## Density in a Rabi oscillation: limits and scaling

Restrict the dynamics to two real many-electron eigenstates of opposite parity, $|0\rangle$ and $|1\rangle$, with energies $0$ and $\hbar\omega_0$. The system starts in $|0\rangle$ at $t=0$ and is driven by $-\hat DE_0\cos\omega t$, where $\hat D=-e\sum_i z_i$ and $d=\langle0|\hat D|1\rangle>0$. Define $\Omega=E_0d/\hbar$, $\delta=\omega-\omega_0$ and $W^2=\Omega^2+\delta^2$. With amplitudes $c_0=ae^{i\delta t/2}$ and $c_1=be^{i\delta t/2-i\omega t}$, the Schrödinger equation reads

$$i\dot a=\frac\delta2a-\frac\Omega2(1+e^{-2i\omega t})b,\qquad i\dot b=-\frac\delta2b-\frac\Omega2(1+e^{2i\omega t})a.$$

Three frequencies and one time form three dimensionless groups: $\tau=\Omega t$, $x=\delta/\Omega$ and $\epsilon=\Omega/\omega$.

With $n_{ij}=\langle i|\hat n(\mathbf r)|j\rangle$, $P=|c_1|^2$ and $C=2\,\mathrm{Re}(c_0^*c_1)$, the density is

$$n=(1-P)\,n_{00}+P\,n_{11}+C\,n_{01}.$$

Parity removes the diagonal dipoles, so $\langle\hat D\rangle=dC$. Its magnitude is bounded by $dA$, where $A=2|ab|=2\sqrt{P(1-P)}$, and $dA$ is its envelope in the rotating-wave limit.

### Rotating-wave limit

For $\epsilon\ll1$ and $|\delta|\ll\omega$, averaging out the fast exponentials gives

$$a=\cos\frac{Wt}2-i\frac\delta W\sin\frac{Wt}2,\qquad b=i\frac\Omega W\sin\frac{Wt}2,\qquad P=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}2.$$

On resonance,

$$n=n_{00}\cos^2\frac\tau2+n_{11}\sin^2\frac\tau2+n_{01}\sin\tau\,\sin\omega t,\qquad A=|\sin\tau|.$$

At full inversion, $\tau=\pi$, the density is $n_{11}$ and the envelope vanishes.

### Time

For $1/\omega\ll t\ll1/W$, Taylor expansion of the rotating-wave solution gives

$$P\simeq\frac{\tau^2}4\left[1-\frac{(1+x^2)\tau^2}{12}\right],\qquad A\simeq\tau\left[1-\frac{(4+x^2)\tau^2}{24}\right].$$

Thus on resonance the linear-response envelope $A\simeq\tau$ holds for $\epsilon\ll\tau\ll1$. The population weight $P$ overtakes $A$ at $P=4/5$, on resonance at $\tau=2\arctan2$. For $Wt\gg1$, $P$ oscillates about the mean $1/[2(1+x^2)]$.

### Detuning

In the rotating-wave solution the population peaks at $Wt=\pi$, where $P=1/(1+x^2)$ and $A=2|x|/(1+x^2)$. Hence

$$P\simeq1-x^2,\qquad A\simeq2|x|\qquad(\epsilon\ll|x|\ll1),$$

$$P\simeq\frac{1}{x^2},\qquad A\simeq\frac{2}{|x|}\qquad(1\ll|x|\ll1/\epsilon).$$

The crossover is $|x|=1$. Below it, $P$ passes through $1/2$, so $A$ reaches 1 and dips at $Wt=\pi$. Above it, that instant is the envelope's maximum.

The full rotating-wave $P$ and $A$ at $Wt=\pi$ are compared with their leading power laws on logarithmic axes. The limiting lines meet at $|x|=1$, where they exceed the full values by a factor of 2, and become accurate on either side. At large detuning $A$ falls only as $2/|x|$ while $P$ falls as $1/x^2$, so the weight of $n_{01}$ dominates that of $n_{11}$.

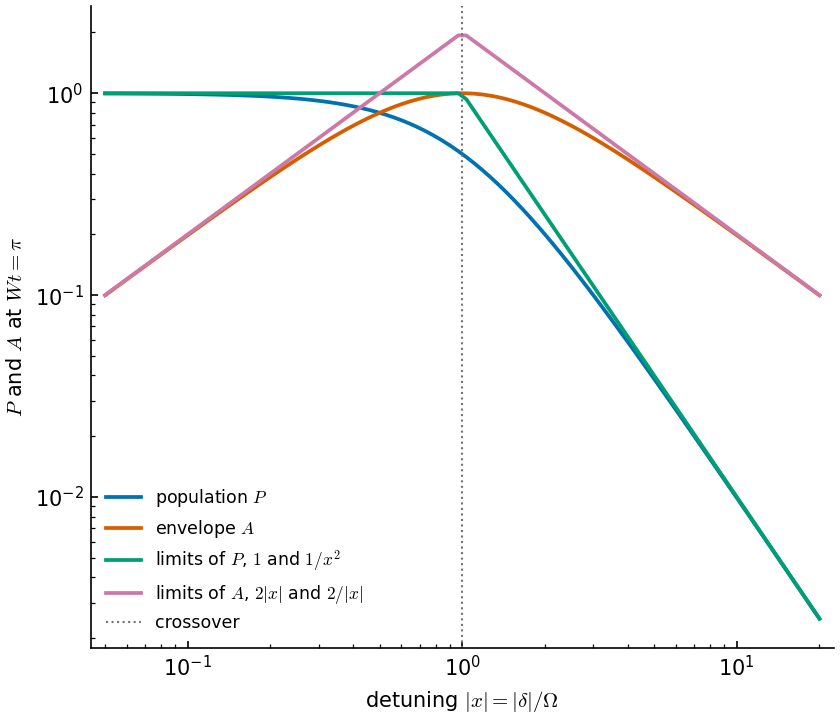

### Drive strength

For $\epsilon\ll1$ and $|\delta|\ll\omega$, integrating the fast terms at fixed slow amplitudes $\bar a,\bar b$ gives

$$a\simeq\bar a-\frac\epsilon4e^{-2i\omega t}\,\bar b,\qquad b\simeq\bar b+\frac\epsilon4e^{2i\omega t}\,\bar a.$$

Reinserting these and averaging restores the rotating-wave equations with $\delta\to\delta-\Omega^2/4\omega$, the Bloch–Siegert shift. At $\delta=0$ and $\tau=\pi$, the effective detuning $x=-\epsilon/4$ contributes $i\epsilon/4$ to $\bar a$, and the initial value $\bar b(0)=-\epsilon/4$ contributes $-i\epsilon/4$. These cancel, and the fast term leaves

$$1-P\simeq\epsilon^2/16,\qquad A\simeq\epsilon/2.$$

For $\epsilon\gg1$ at $\delta=0$ and fixed $\tau$, the field is static to first order in $1/\epsilon$, and at zeroth order $c_0=\cos\tau$, $c_1=i\sin\tau$. The Schrödinger equation implies $\dot C=2\omega_0\,\mathrm{Im}(c_0^*c_1)$, which integrates to the leading correction

$$C\simeq\epsilon^{-1}\sin^2\tau.$$

The regimes meet at $\epsilon=1$, where $\pi/\Omega$ equals half a carrier period; on resonance the field is then $E_*=\hbar\omega_0/d$.

### Numbers

Model the Mg $3s^2\to3s3p$ singlet transition by two states with an assumed gap of 4.35 eV and an assumed dipole of 2 $ea_0$, where $a_0$ is the Bohr radius. The model has $E_*=$ 41.1 V/nm. A resonant field $E_0=$ 0.3 V/nm gives:

| Quantity | Model value | Scaling |
|---|---|---|
| Drive strength $\epsilon$ | 0.00730 | $E_0$ |
| Detuning crossover $\hbar\Omega$ | 31.8 meV | $E_0$ |
| Weight crossover $(2\arctan2)/\Omega$ | 45.9 fs | $E_0^{-1}$ |
| Inversion time $\pi/\Omega$ | 65.1 fs | $E_0^{-1}$ |
| Bloch–Siegert shift $\hbar\Omega^2/4\omega$ | 0.0579 meV | $E_0^2$ |
| Residual $A$ at $\tau=\pi$ | 0.00365 | $E_0$ |